A model bcc crystal with cubic edge $a=4.00$ Å has only two nonzero Fourier coefficients of the potential, $V_{110}$ and $V_{200}$. At the zone point H, the six plane waves of lowest kinetic energy, $E_0=2\pi^2\hbar^2/(ma^2)=9.40$ eV, give three levels, measured from $E_0$:

$$E_1=V_{200}+4V_{110},\quad E_2=V_{200}-2V_{110},\quad E_3=-V_{200}$$

(singlet, doublet, triplet). The figure compares them with diagonalization in 92 waves. In (c), the six-wave formulas are inverted to recover the coefficients from the 92-wave splittings.

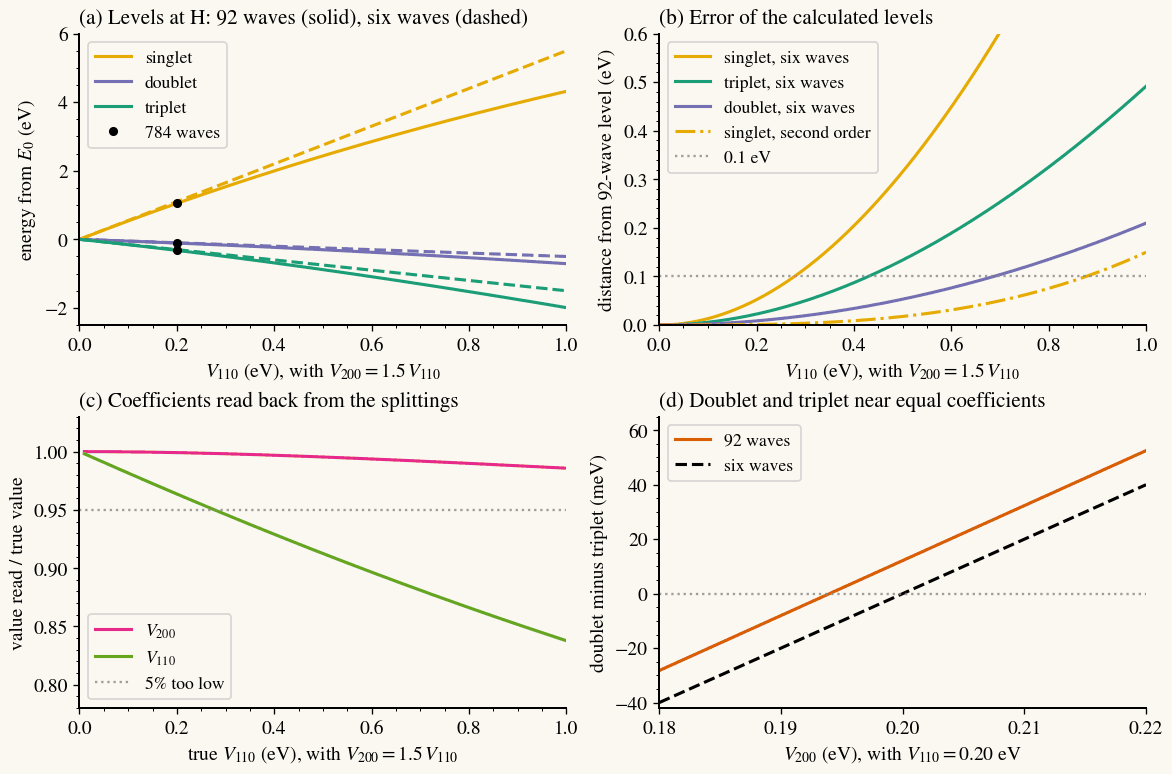

**Exercise**

1. For $V_{200}=1.5\,V_{110}$, up to what $V_{110}$ are all three formulas good to 0.1 eV?
2. Up to what $V_{110}$ can both coefficients be recovered to within 5%? Explain why one fails sooner, and convert the limit to a crystal with $a=5.00$ Å and the same ratio of coefficients.
3. At $V_{110}=0.20$ eV, for which $V_{200}$ in (d) do the formulas put the doublet and triplet in the wrong order?

**Solution**

**1.** In (b), the solid yellow curve is the first to reach the dotted line, at $V_{110}\approx0.28$ eV. The singlet therefore sets the range. Adding its second-order shift (dash-dotted) extends the singlet's own range about threefold.

**2.** In (c), the green curve meets the 5% line at about 0.28 eV, while the magenta curve stays above it throughout. $V_{110}$ sets the limit.

The inversion returns effective couplings, which include detours through the outer waves. Label waves by their wave vectors in units of $2\pi/a$. The wave $(1,1,1)$ couples through $V_{110}$ to both $(1,0,0)$ and $(0,1,0)$, so it alters the coupling between perpendicular waves. To reach the opposite wave $(-1,0,0)$ from it would take $V_{211}$, which is zero here. No other outer wave links an opposite pair either, so $V_{200}$ has no second-order error. A nonzero $V_{211}$ would remove this protection.

For the perpendicular coupling, second-order perturbation theory gives a relative error of

$$-\frac{V_{110}+\tfrac12V_{200}}{E_0}=-1.75\,\frac{V_{110}}{E_0}.$$

This reaches $-5\%$ at $0.05\times9.40/1.75=0.27$ eV, close to the crossing in the figure.

Dividing the Hamiltonian by $E_0$ leaves only the ratios $V_{110}/E_0$ and $V_{200}/E_0$, so the 5% limit scales with $E_0\propto a^{-2}$. For $a=5.00$ Å it becomes

$$0.28\times(4/5)^2\approx0.18\ \text{eV}.$$

In general, at this ratio of coefficients, the inversion is good to 5% for $0<V_{110}\lesssim0.03\,E_0$.

**3.** The order is wrong where the two lines in (d) have opposite signs: between the zero of the orange line, near 0.194 eV, and that of the dashed line, at 0.200 eV. There the doublet already lies above the triplet, although the formulas put it below. Elsewhere in the panel they give the right order, but the splitting itself is still off by the vertical distance between the lines, about 12 meV.